# What chiplet size minimises silicon cost when every chiplet carries the same link area?

## Question

I am planning a server processor with 560 mm² of useful compute area, split into equal chiplets. The compute area comes in indivisible blocks of 10 mm². Every chiplet also needs 5 mm² of die-to-die links, whatever its size. For planning I use Poisson yield with an assumed defect density of 0.1 per cm².

Our present floorplan has four chiplets with 140 mm² of useful area each. A colleague says that smaller dies yield better, so we should go down to one block per chiplet. Is that the cheapest choice in silicon, and if not, what is?

## Answer

No. One block per chiplet is a costly choice: seven blocks per chiplet, hence eight chiplets, need the least silicon. The colleague's conclusion follows from a derivation with one bad line, which I reproduce first.

**Conventions.** Let $s$ be the useful area of a chiplet, $a$ its link area, $A$ its total area and $D$ the defect density. A defect anywhere on the chiplet, links included, kills it. Testing before assembly finds every bad chiplet, and only good ones are assembled. Processed wafer area costs $c$ per unit area. Saw lanes, wafer edge, test and packaging are left out of the cost.

The mean number of defects on a chiplet is $DA$, so the Poisson probability of having none is $Y=e^{-DA}$. One good chiplet therefore takes an average wafer area $A/Y$, and the silicon cost per useful area is

$$K=\frac{cA}{sY}=c\,\frac{A}{s}\,e^{DA}. \tag{1}$$

### The wrong attempt

**This derivation is wrong; its answer should not be used.**

In the four-chiplet floorplan the links take a fraction $f=a/s$ of the useful area, which is 3.57 %. So write

$$A=(1+f)\,s,\qquad f=\text{constant}. \tag{2}$$

Equation (1) becomes

$$K=c\,(1+f)\,e^{D(1+f)s},\qquad \frac{d\ln K}{ds}=D(1+f)>0.$$

The cost rises with $s$ at every size, so there is no interior optimum. The chiplet should be as small as the blocks allow: $s$ = 10 mm², giving 56 chiplets. The processor would then take 586 mm² of wafer.

### The symptom

Count the link area. With (2), $n=S/s$ chiplets for a total useful area $S$ carry links of total area $nfs=fS$, which does not depend on $n$. Here that is 20 mm² for any partition.

But 56 chiplets with 5 mm² of links each carry 280 mm². The attempt has shrunk the links on each one-block chiplet to 0.357 mm², contrary to the specification.

### The faulty line

The faulty line is (2). The ratio $f=a/s$ may be used at any one size, but it changes when $s$ changes:

$$f'(s)=-\frac{a}{s^2}.$$

Keeping this term in the derivative of $\ln K=\ln c+\ln(1+f)+Ds(1+f)$ gives

$$\frac{d\ln K}{ds}=D(1+f)+f'\left(\frac{1}{1+f}+Ds\right)=D-\frac{a}{s(s+a)}.$$

The negative term is what the attempt lost. It expresses the saving from spreading a fixed link area over more useful area.

### The mended derivation

Start again with the area that the specification demands, $A=s+a$ with $a$ constant:

$$K(s)=c\left(1+\frac{a}{s}\right)e^{D(s+a)}. \tag{3}$$

Taking the logarithm and differentiating,

$$\frac{d\ln K}{ds}=\frac{1}{s+a}-\frac1s+D=\frac{Ds(s+a)-a}{s(s+a)}.$$

For $s>0$ the denominator is positive. The numerator increases with $s$, from $-a$ at $s=0$ to arbitrarily large values. It therefore crosses zero once, from negative to positive, and the crossing is the global minimum of $K$. Setting it to zero gives

$$s^2+as-\frac aD=0,$$

whose positive root is

$$\boxed{s^*=\frac{-a+\sqrt{a^2+4a/D}}{2}}$$

To obtain the limit of small $aD$, divide by $\sqrt{a/D}$:

$$\frac{s^*}{\sqrt{a/D}}=\sqrt{1+\frac{aD}{4}}-\frac{\sqrt{aD}}{2}\;\longrightarrow\;1\qquad(aD\to0).$$

Hence $s^*\approx\sqrt{a/D}$ for $aD\ll1$.

The condition for the minimum can also be written as

$$D(s^*+a)=\frac{a}{s^*}.$$

At the optimum, the mean number of defects per chiplet equals the ratio of link area to useful area. With $r=a/s^*$, the least cost is $K_{\min}=c\,(1+r)\,e^{r}$.

### Your processor

With your inputs, $aD$ = 0.00500, and the optimum is

- $s^*$ = 68.3 mm² from the full formula;
- $\sqrt{a/D}$ = 70.7 mm² from the limiting formula, which is 3.60 % larger.

Equal chiplets require a number of blocks per chiplet that divides 56. The permitted sizes on either side of $s^*$ are four and seven blocks. Since $K$ falls up to $s^*$ and rises after it, the best permitted size is one of these two.

The wafer area per processor is $SK/c$. The table compares the value from (3) with the one from the wrong attempt.

| Blocks per chiplet | Useful area $s$ (mm²) | Wafer area, correct (mm²) | Wafer area, wrong attempt (mm²) |
|---:|---:|---:|---:|
| 1 | 10 | 853 | 586 |
| 4 | 40 | 659 | 605 |
| 7 | 70 | 647 | 624 |
| 14 | 140 | 671 | 671 |

The last row agrees in both columns because $f$ was taken from that floorplan. Seven blocks beat four, so the answer is eight chiplets with 70 mm² of useful area and 75 mm² of total area each.

How does the wafer area per processor change with chiplet size, and where does the wrong attempt go astray? The plot shows $SK/c$ from (3) and from the wrong attempt, with $s$ treated as continuous and with $S$ = 560 mm², $a$ = 5 mm² and $D$ = 0.1 per cm² held fixed. The correct curve falls steeply to a shallow minimum at $s^*$ and then rises, whereas the wrong one rises throughout and meets it only at the present floorplan's 140 mm².

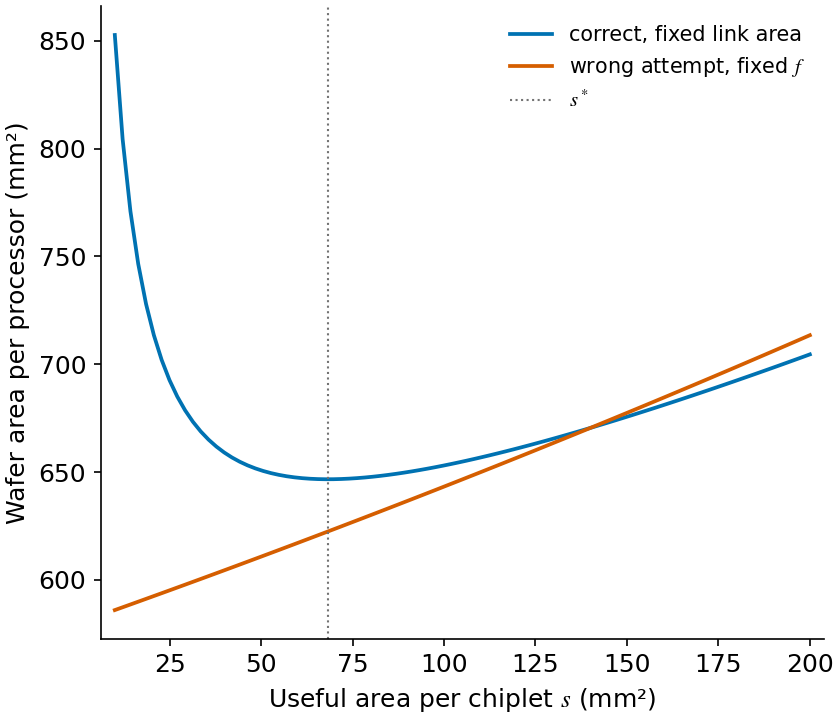

### The size of the error

The attempt's chiplet has a useful area smaller than $s^*$ by a factor of 6.83. Building it would have these consequences in the model:

- **Against the best permitted split:** the one-block design takes 31.8 % more wafer area per processor.
- **Against its own forecast:** it takes 267 mm² more than the attempt predicts.
- **Against your present floorplan:** the attempt promises a saving of 12.6 %, whereas the silicon cost rises by 27.2 %.

So the slip gets even the sign of the change wrong. Moving from four chiplets to eight does save silicon, by 3.55 %; moving on to one block per chiplet more than loses that saving. These figures rest on the assumed defect density, and a different $D$ shifts the optimum through the boxed formula.